# The field at a silicon junction

A p–n junction is a piece of silicon with two kinds of doping. On the n side, fixed donors carry positive charge and mobile electrons carry negative charge. Near the boundary some electrons are missing, so the donors there are left partly uncovered.

The figure shows the charge on the n side for four donor densities $N_d$, calculated at 300 K with no outside voltage. The p side has the same density of negative acceptors throughout, $N_a = 10^{17}\ \mathrm{cm^{-3}}$. All charge densities are divided by the elementary charge $q$. Depth 0 is the boundary, where the doping changes abruptly. The legend in panel (a) holds for all panels, but the scales differ.

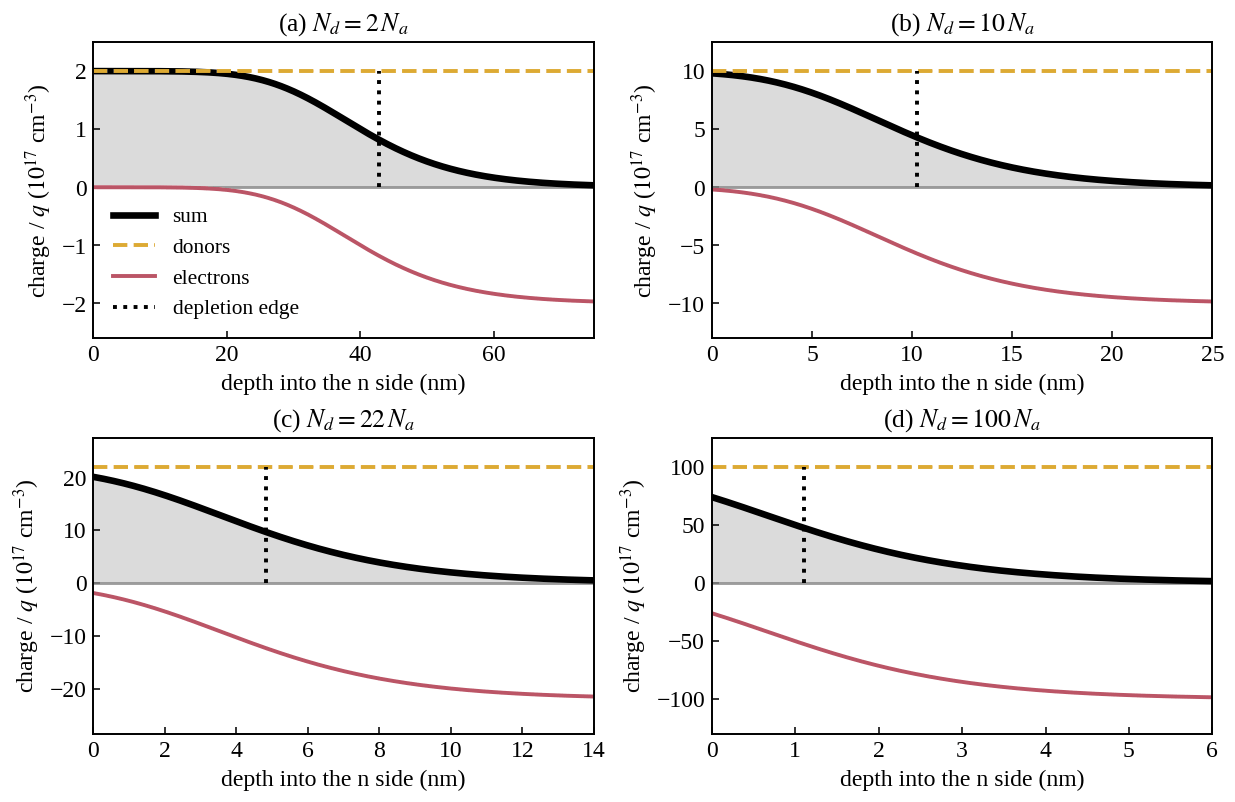

## Exercise

The electric field is strongest at the boundary and vanishes deep in the n side. By Gauss's law, its peak value is

$$F=\frac{\text{net charge on the n side per unit area}}{\varepsilon},\qquad \varepsilon = 1.04\times10^{-10}\ \mathrm{F/m}.$$

**1.** Estimate the peak field in panel (d), in V/m.

**2.** A common shortcut, the depletion model, removes all electrons up to the dotted line and none beyond it. What peak field does it give in panel (d)? Then compare the shortcut with the full calculation in panel (c).

**3.** The electron density doesn't jump at the boundary. In panel (d), what provides most of the negative charge just across it, on the p side? Use your answer to explain the result of part 2 for this panel. The total voltage across the junction is the same in the shortcut and in the full calculation.

## Solution

**1. Area becomes field.** The net charge per unit area is the grey area under the black curve, times $q$. Reading the curve at every whole nanometre from 0 to 6 gives about 74, 50, 29, 15, 7, 3 and 2. With strips 1 nm wide and the two end values halved, the area is

$$37+50+29+15+7+3+1=142.$$

A little charge lies beyond the frame, while straight-topped strips slightly overestimate a curve that sags between the readings. About 140 is a fair estimate.

One unit of this area is $10^{17}\ \mathrm{cm^{-3}}\times 1\ \mathrm{nm}=10^{23}\ \mathrm{m^{-3}}\times10^{-9}\ \mathrm{m}=10^{14}\ \mathrm{m^{-2}}$. So

$$F\approx\frac{1.60\times10^{-19}\ \mathrm{C}\times1.4\times10^{16}\ \mathrm{m^{-2}}}{1.04\times10^{-10}\ \mathrm{F/m}}\approx2.2\times10^{7}\ \mathrm{V/m}.$$

**2. Rectangle against curve.** The shortcut replaces the grey area by a rectangle: as high as the yellow line, and as wide as the distance from the boundary to the dotted line. In panel (d) this is $100\times1.1=110$ units, which gives $1.7\times10^{7}\ \mathrm{V/m}$. The full calculation gives a field more than a quarter larger.

In panel (c), readings every 2 nm are about 20, 17, 12, 7, 4, 2, 1 and 0.5. The area is

$$2\times(10+17+12+7+4+2+1+0.25)\approx107,$$

plus a unit or so beyond the frame. The rectangle has $22\times4.8\approx106$ units. The two agree within reading error, although their shapes are very different. The corner between the yellow and black lines, left of the dotted line, is charge that the shortcut counts but the junction lacks. The grey tail to the right is charge that the shortcut leaves out. Here they have nearly equal areas.

**3. Look at the red curve where it meets the left edge.** In panel (d) it starts at about $-26$, not at zero. Since the electron density is continuous, the same density is found just inside the p side. The acceptors there contribute only $-1$ on this scale. Most of the negative charge next to the boundary therefore consists of electrons that have spilled across, about 26 for every acceptor.

This changes the distance between the opposite charges. In the shortcut, acceptors alone must balance the 110 units on the n side. At one unit per nanometre, they need a layer 110 nm deep. Spilled electrons supply negative charge much closer to the boundary. As in a capacitor with its plates moved together, a given voltage can then hold more separated charge. More charge per area means a higher peak field.

There is also an effect in the opposite direction. Because the edges of the charged region are gradual, part of the voltage falls where the net charge is weak, and this lowers the peak. In panel (c) the two effects cancel. You can read off how much spilling that takes: compare the start of the red curve there with the acceptor density.

The excess in panel (d) depends on the perfectly sharp doping step. In a separate calculation with the step blurred by a Gaussian of standard deviation 3 nm, the peak field fell to 0.92–0.93 of the shortcut's value. The model also treats the electrons as an ideal gas and every donor as ionized, which is only rough at the doping of panel (d).